# Orbital relaxation in the square four-site ring

## Statement

Four electrons occupy a ring of four orthonormal site orbitals with on-site repulsion $U>0$. The hopping matrix $h$ has elements $-t_1$ on bonds 12 and 34 and $-t_2$ on bonds 23 and 41, with $t_1,t_2>0$.

Assume that the orbitals are **frozen** at eigenvectors of $h$. The uniform-density restricted Hartree–Fock (RHF) energy is then $-4\max(t_1,t_2)+U$, with a cusp at the square, $t_1=t_2=t$. There a triplet and an antiferromagnetic determinant both have energy $-4t+3U/4$.

Making the orbitals self-consistent leaves the RHF and triplet energies unchanged, but lowers the antiferromagnetic energy, for small $U/t$, to

$$E_A=-4t+\frac{3U}{4}-\frac{U^2}{32t}-\frac{U^3}{256t^2}+O(U^4/t^3).\tag{1}$$

## Where the assumption enters

A determinant of orbitals $\psi$ of definite spin $\sigma$, with site occupations $n_{i\sigma}$, has energy and Fock matrices

$$E=\sum_{\rm occ}\langle\psi|h|\psi\rangle+U\sum_i n_{i\uparrow}n_{i\downarrow},\qquad F_\sigma=h+U\,\mathrm{diag}(n_{i,-\sigma}).$$

Freezing replaces eigenvectors of $F_\sigma$ by those of $h$. Define

$$a=\tfrac12(1,1,1,1),\quad b=\tfrac12(1,-1,1,-1),\quad x=\tfrac1{\sqrt2}(1,0,-1,0),\quad y=\tfrac1{\sqrt2}(0,1,0,-1).$$

The eigenvalues of $h$ are $-(t_1+t_2)$ for $a$, $t_1+t_2$ for $b$, and $\mp(t_1-t_2)$ for $(x\pm y)/\sqrt2$. Doubly occupying $a$ and either combination gives $n_{i\sigma}=1/2$ and the energies $-4t_1+U$ and $-4t_2+U$, whose crossing is the cusp.

At the square, the triplet $a_\uparrow x_\uparrow y_\uparrow a_\downarrow$ has $n_{i\uparrow}=3/4$ and $n_{i\downarrow}=1/4$. The antiferromagnet $a_\uparrow x_\uparrow a_\downarrow y_\downarrow$ has $n_{i\sigma}=1/2\pm s_i/4$, where $s_i=(-1)^{i+1}$ and upper signs henceforth refer to spin up. Both have energy $-4t+3U/4$.

Uniform occupations make $F_\sigma$ equal to $h$ plus a constant. The RHF and triplet determinants are therefore already self-consistent, and the cusp survives. The antiferromagnetic Fock matrices contain $S=\mathrm{diag}(s_i)$, which couples $a$ to $b$: $Sa=b$, $Sx=x$, $Sy=-y$.

## Dropping the assumption

Keep $x_\uparrow$ and $y_\downarrow$, and replace $a$ by $a\cos(\varphi/2)\pm b\sin(\varphi/2)$. Then $n_{i\sigma}=1/2\pm s_i(1+\sin\varphi)/4$ and

$$E(\varphi)=-4t\cos\varphi+U-\frac U4(1+\sin\varphi)^2.\tag{2}$$

Stationarity requires

$$\frac{\tan\varphi}{1+\sin\varphi}=\epsilon,\qquad \epsilon=\frac{U}{8t}.\tag{3}$$

The left side rises monotonically from zero to infinity on $0\le\varphi<\pi/2$, so this interval contains one root, a minimum of (2).

This root is self-consistent. With $\Delta=U(1+\sin\varphi)/4$, the Fock matrices are $F_\sigma=h+U/2\mp\Delta S$. Their two lowest eigenvalues are $U/2-\Delta$, belonging to $x_\uparrow$ or $y_\downarrow$, and $U/2-\sqrt{4t^2+\Delta^2}$, belonging to the rotated orbital with $\tan\varphi=\Delta/2t$. The last condition is (3).

Expanding (3) gives $\varphi=\epsilon+\epsilon^2+O(\epsilon^3)$. Because (2) is stationary in $\varphi$,

$$\frac{dE_A}{dU}=1-\frac{(1+\sin\varphi)^2}{4}=\frac34-\frac\epsilon2-\frac{3\epsilon^2}{4}+O(\epsilon^3).$$

Integrating from $E_A=-4t$ at $U=0$ proves (1).

## Size in a square Li₄ valence model

Let each atom contribute one 2s orbital and one electron, with assumed parameters $t=$ 0.8 eV and $U=$ 2 eV. The following energies belong to this model.

| Determinant | Energy (eV) |
|---|---|
| Uniform-density RHF | -1.200 |
| Triplet, or frozen antiferromagnet | -1.700 |
| Antiferromagnet through $U^2$ | -1.856 |
| Antiferromagnet through $U^3$ | -1.905 |
| Self-consistent antiferromagnet, from (2) and (3) | -1.913 |

The first correction, $-U^2/32t$, is −0.156 eV. Its magnitude is the fraction $\epsilon=$ 0.31 of the frozen-orbital gap $U/4$ between the RHF and spin-polarised determinants. It supplies 73 percent of the 0.213 eV by which the self-consistent antiferromagnet lies below the triplet. Relaxation also raises the site polarisation $|n_{i\uparrow}-n_{i\downarrow}|$ from $1/2$ to 0.70.

The repulsion $U$ is varied in the plot at fixed $t=$ 0.8 eV, with the antiferromagnetic energy measured from the triplet, so that frozen orbitals give zero throughout. The self-consistent energy from (2) and (3) falls below zero quadratically at first, and the $U^2$ term alone increasingly underestimates the lowering. The expansion (1) through $U^3$ stays close to the self-consistent curve at the model value $U=$ 2 eV, but overestimates the lowering at the largest repulsions shown.

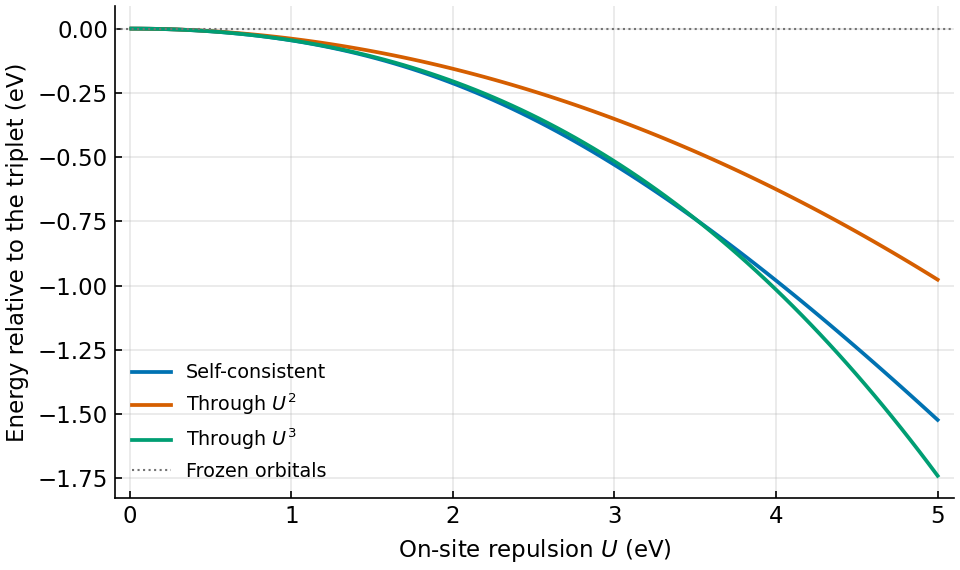

